# Time lag of a water-swollen immersion topcoat

**Student:** Water swells the topcoat and raises the diffusion coefficient. Why should I still speak of a protection time?

**Lecturer:** Because a clean film must fill before its outflow becomes steady. Let the topcoat occupy $0<x<L$, with resist at $x=0$ and water at $x=L$. Swelling is complete before $t=0$, so $L$ is the swollen thickness and $D$ the constant, uniform diffusion coefficient of the swollen film. The leachable solute has concentration $u(x,t)$, in mass per volume, and does not react. Then

$$u_t=D\,u_{xx},\qquad u(x,0)=0,\qquad u(0,t)=C_0=Kc,\qquad u(L,t)=0 .$$

Here $c$ is the fixed concentration in the resist and $K$ is the topcoat-to-resist partition coefficient. The zero at $x=L$ is the perfect water sink. The outward flux and the leached mass per area are

$$J(t)=-D\,u_x(L,t),\qquad Q(t)=\int_0^t J(t')\,dt' .$$

The claim is that, as $t\to\infty$,

$$Q(t)-\frac{DKc}{L}\left(t-\frac{L^2}{6D}\right)\to 0 .$$

The line in this formula meets the time axis at the lag $t_\ell=L^2/(6D)$.

**Student:** I get a different lag. The steady film holds $C_0L/2$. Divide that by the steady flux $DC_0/L$ and the lag is $L^2/(2D)$.

**Lecturer:** That assumes the resist feeds the film at the steady rate from the start. Let us derive the outflow first, then find what your balance lacks.

## First derivation: sine series

**Lecturer:** The steady profile is $u_s=C_0(1-x/L)$. Put $w=u-u_s$. Then $w_t=Dw_{xx}$, $w$ vanishes at both faces for $t>0$, and $w(x,0)=-C_0(1-x/L)$. Expand $w$ in $\sin(n\pi x/L)$. Integration by parts gives

$$\int_0^L\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx=\frac{L}{n\pi},$$

so the initial coefficients are $-2C_0/(n\pi)$. Each mode decays at the rate $n^2\pi^2D/L^2$:

$$u=C_0\left(1-\frac{x}{L}\right)-\sum_{n=1}^{\infty}\frac{2C_0}{n\pi}\sin\frac{n\pi x}{L}\;e^{-n^2\pi^2Dt/L^2}.$$

Differentiate at $x=L$, where $\cos n\pi=(-1)^n$:

$$J(t)=\frac{DC_0}{L}\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2Dt/L^2}\right].$$

**Student:** At $t=0$ that series does not converge. You can't integrate it from there.

**Lecturer:** So integrate from $\varepsilon>0$ to $t$, where the exponentials allow termwise integration. The result has terms bounded by a constant times $1/n^2$, so the limit $\varepsilon\to0$ may be taken inside the sum:

$$Q(t)=\frac{DC_0}{L}t+\frac{2C_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\left(1-e^{-n^2\pi^2Dt/L^2}\right).$$

With $\sum_{n\ge1}(-1)^n/n^2=-\pi^2/12$ this becomes

$$Q(t)=C_0L\left[\frac{Dt}{L^2}-\frac16-\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}e^{-n^2\pi^2Dt/L^2}\right].$$

The last sum tends to zero as $t\to\infty$. What remains is

$$C_0L\left(\frac{Dt}{L^2}-\frac16\right)=\frac{DKc}{L}\left(t-\frac{L^2}{6D}\right).$$

## Second derivation: a weighted mass balance

**Student:** The $1/6$ came out of a famous sum. Can I get it without any series?

**Lecturer:** Yes. Weight the solute by its distance from the resist, $M(t)=\int_0^L x\,u\,dx$. For $t>0$, two integrations by parts give

$$\frac{dM}{dt}=D\int_0^L x\,u_{xx}\,dx=D\big[x\,u_x-u\big]_0^L=D\,L\,u_x(L,t)+DC_0=-L\,J(t)+DC_0 .$$

The factor $x$ removes the unknown flux at the resist face. Integrate over time. The film starts clean, so $M(0)=0$ and

$$Q(t)=\frac{DC_0}{L}t-\frac{1}{L}\int_0^L x\,u(x,t)\,dx .$$

This holds at every $t>0$. If $u$ approaches $u_s$, the last integral approaches

$$\int_0^L x\,C_0\left(1-\frac{x}{L}\right)dx=\frac{C_0L^2}{6},$$

and the claim follows.

**Student:** "If". You haven't shown that the profile becomes steady, and borrowing the sine series would spoil the independence.

**Lecturer:** Use an energy estimate instead. Again let $w=u-u_s$, and define $E(t)=\int_0^L w^2\,dx$. Since $w$ vanishes at both faces,

$$\frac{dE}{dt}=2D\int_0^L w\,w_{xx}\,dx=-2D\int_0^L w_x^2\,dx .$$

Because $w(0,t)=0$, the Cauchy–Schwarz inequality gives

$$w(x,t)^2=\left(\int_0^x w_y\,dy\right)^2\le x\int_0^L w_y^2\,dy .$$

Integrating over $x$ yields $E\le (L^2/2)\int_0^L w_x^2\,dx$. Therefore $dE/dt\le-(4D/L^2)E$, and

$$E(t)\le E(0)\,e^{-4Dt/L^2},\qquad E(0)=\frac{C_0^2L}{3}.$$

A second use of Cauchy–Schwarz bounds the error in the weighted integral:

$$\left|\int_0^L x\,w\,dx\right|\le\sqrt{\frac{L^3}{3}}\,\sqrt{E(t)}\le\frac{C_0L^2}{3}\,e^{-2Dt/L^2}.$$

This tends to zero, which completes the derivation.

**Student:** At $x=0$ the concentration jumps from zero to $C_0$ at the start. Does that damage the estimate?

**Lecturer:** No. The initial condition is taken in the mean-square sense: $\int_0^L u^2\,dx\to0$ as $t\to0^+$. Start both time integrations at $\varepsilon>0$ and let $\varepsilon\to0$. Then $M(\varepsilon)\to0$ and $E(\varepsilon)\to C_0^2L/3$, as used.

## Where the other lag went wrong

**Student:** Then what happened to my $L^2/(2D)$?

**Lecturer:** The mass that has entered equals the mass that has left plus the mass held. At long times the entered mass is therefore

$$\frac{DC_0}{L}\left(t-\frac{L^2}{6D}\right)+\frac{C_0L}{2}=\frac{DC_0}{L}t+\frac{C_0L}{3}.$$

The resist supplies an extra $C_0L/3$ beyond steady inflow. Of the stored $C_0L/2$, the outflow deficit accounts for the remaining $C_0L/6$.

## What swelling changes

**Student:** Swelling also thickens the film. Couldn't that restore the protection?

**Lecturer:** Let the dry thickness and diffusion coefficient be $L_d$ and $D_d$, with $L=sL_d$ and $D=fD_d$. Then

$$\frac{t_\ell}{t_{\ell,d}}=\frac{s^2}{f},\qquad \frac{J_\infty}{J_{\infty,d}}=\frac{f}{s},$$

where $J_\infty=DKc/L$ and the flux ratio takes equal $Kc$ in both cases. The lag shortens when $f>s^2$.

Take a model topcoat with assumed values $L_d=$ 90 nm, $D_d=$ 10⁻¹² cm²/s, $s=$ 1.1, $f=$ 20, $K=$ 0.2 and $c=$ 50 kg/m³. The water contact lasts 5 s. The full-series masses use the first 12 terms of the sum.

| Quantity | Dry parameters | Swollen parameters |
|---|---:|---:|
| Thickness (nm) | 90 | 99 |
| Lag (s) | 13.5 | 0.817 |
| Steady flux (kg m⁻² s⁻¹) | 1.11 × 10⁻⁸ | 2.02 × 10⁻⁷ |
| Leached mass, full series (kg m⁻²) | 8.24 × 10⁻¹⁰ | 8.45 × 10⁻⁷ |
| Long-time line (kg m⁻²) | −9.44 × 10⁻⁸ | 8.45 × 10⁻⁷ |

For this model, inserting the dry parameters overstates the swollen film's lag by a factor of 16.5.

**Student:** The dry line gives a negative mass. So nothing leaches before the lag?

**Lecturer:** The line is an extrapolation from long times, and the contact time here is shorter than the dry lag. The full series gives a positive mass. At $t=t_\ell$ itself, where the line reads zero, the series gives $Q=$ 0.0390 $KcL$. The lag is a time offset of the steady leaching line, and it does not mark a leak-free interval.

The plot below shows the leached mass from the full series, with its first 12 terms, and the long-time line, both scaled so that they hold for any fixed $D$, $L$ and $Kc$. The line is negative before the lag, while the series has already risen visibly above zero when the lag is reached. Afterwards the curve approaches the line from above.

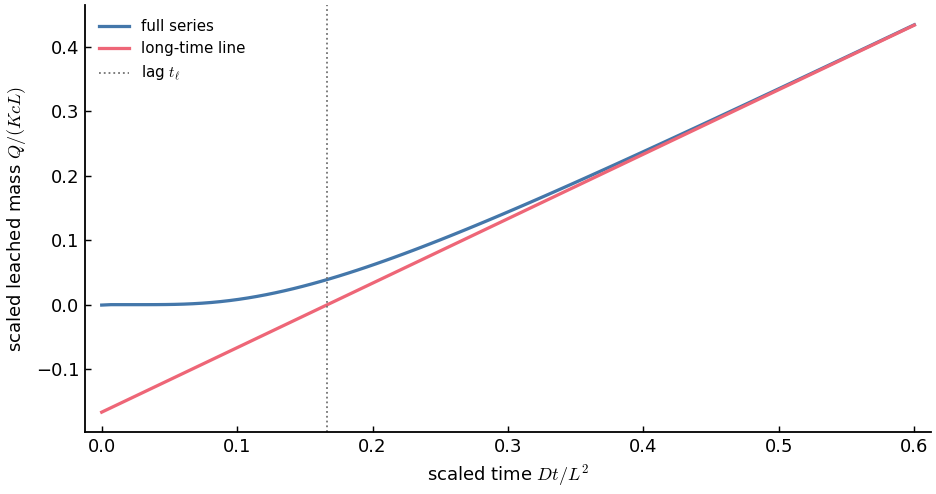

## What each route assumes

**Student:** Which premises belong to the result, and which to the method?

**Lecturer:** Both routes assume:

- one-dimensional Fickian diffusion without reaction;
- constant $D$ and $L$, with swelling complete before $t=0$;
- an initially clean topcoat;
- fixed $Kc$ at the resist face and zero concentration at the water face.

The sine-series route also uses the completeness of the sine functions on $0<x<L$, termwise operations for $t>0$, and the value of the alternating sum. It returns $Q(t)$ at every time.

The weighted-balance route uses integration by parts and the Cauchy–Schwarz inequality, with a solution smooth enough for these steps at $t>0$. It needs no eigenfunctions. It returns the long-time line together with the bound

$$\left|Q(t)-\frac{DKc}{L}\left(t-\frac{L^2}{6D}\right)\right|\le\frac{KcL}{3}\,e^{-2Dt/L^2}.$$